Worked problem: the potential of a floating gate

Problem

A model NAND cell has these assumed parameters. The floating gate faces the channel over 1600 nm² across a tunnel oxide 8 nm thick, and its own word line over 4000 nm² across a dielectric 12 nm thick. Both layers have relative permittivity εr = 3.9 and act as parallel-plate capacitors. The gate also couples to each of two neighbouring word lines through C_N = 1 aF (1 aF = 10⁻¹⁸ F).

The cell's word line is at V_G = 20 V, the neighbours are at V_N = 10 V, and the channel is grounded. Find:

(a) the coupling ratios;
(b) the floating-gate potential V_FG and the tunnel-oxide field for a neutral gate;
(c) the same with 250 stored electrons;
(d) the rise in V_G that would restore the potential of (b).

Treat gate, word lines and channel as ideal conductors without work-function differences, and the dielectrics as linear and uncharged. The gate couples to no other electrode, and its net charge Q is fixed in each part.

Solution

Predict: which condition fixes the potential of a conductor with no wire attached?

Its charge does. The capacitor C_i to an electrode at V_i places the charge C_i(V_FG − V_i) on the floating gate. These charges add to Q:

Q = Σ C_i(V_FG − V_i) = C_T V_FG − Σ C_i V_i, with C_T = Σ C_i.

Solving gives

V_FG = (Q + Σ C_i V_i)/C_T = Q/C_T + Σ α_i V_i,

where α_i = C_i/C_T is the coupling ratio of electrode i.

Predict: if every electrode rises by 1 V, how far does the gate move?

By 1 V, because Σ α_i = C_T/C_T = 1. A neutral gate therefore sits at a weighted mean of the electrode potentials.

(a) For area A and thickness t, C = εr ε₀A/t, with ε₀ the vacuum permittivity. The word-line and channel capacitances are C_G = 11.5 aF and C_ch = 6.91 aF, so

C_T = C_G + C_ch + 2C_N = 20.4 aF.

The ratios are α_G = 0.564, α_ch = 0.338 and α_N = 0.049 for each neighbour.

Predict: does the grounded channel drop out of the formula?

(b) It adds nothing to the numerator but remains in C_T. With aF × V = aC,

V_FG = (C_G V_G + 2C_N V_N)/C_T = (230.2 aC + 20.0 aC)/(20.42 aF) = 12.3 V.

The field is E = V_FG/(8 nm) = 15.3 MV/cm. It points toward the channel and so pulls electrons toward the gate.

Predict: do stored electrons strengthen or weaken this field?

(c) With e the elementary charge, Q = −250e = −40.1 aC. The potential changes by Q/C_T = −1.96 V, giving V_FG = 10.3 V and E = 12.9 MV/cm. The field is weaker.

Predict: is raising the word line by |Q|/C_T enough to undo this?

(d) No, because the gate receives the fraction α_G of the rise. Restoration requires α_G ΔV_G + Q/C_T = 0, so

ΔV_G = −Q/C_G = (40.05 aC)/(11.51 aF) = 3.48 V.

The word line must go to 23.5 V.

The plot below shows V_FG against V_G for the neutral gate and for the gate with 250 stored electrons, with the neighbours held at 10 V and the channel grounded. Both lines have the slope α_G = 0.564, and the stored charge lowers the second by 1.96 V. Because the slope is less than 1, the horizontal gap is larger than the vertical one: the charged gate reaches the potential of (b) only at a word-line voltage 3.48 V higher.

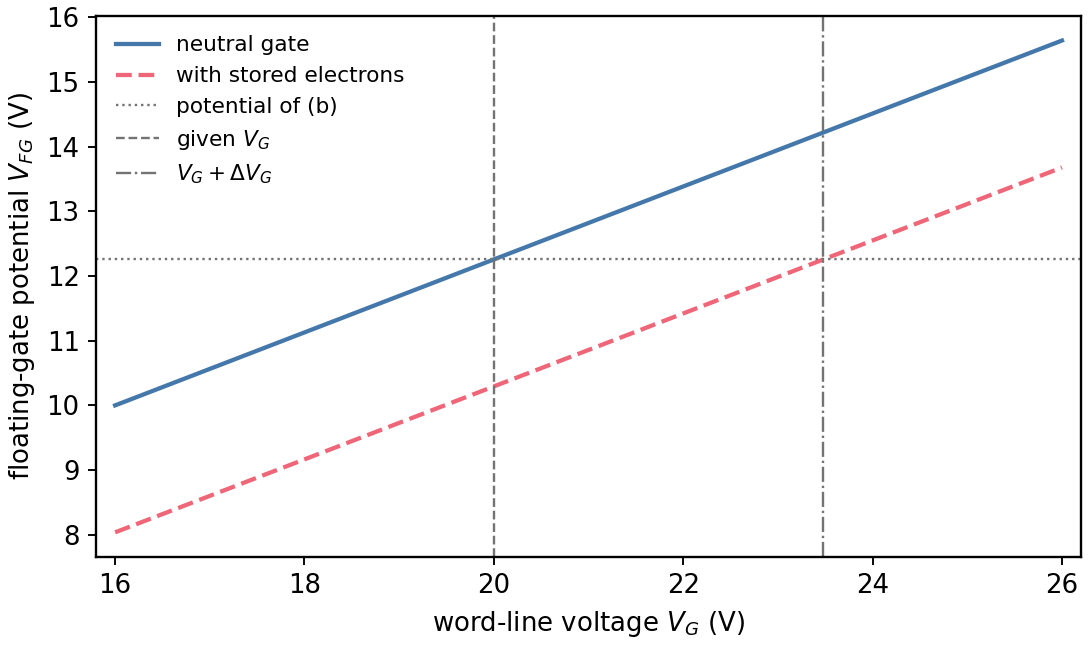

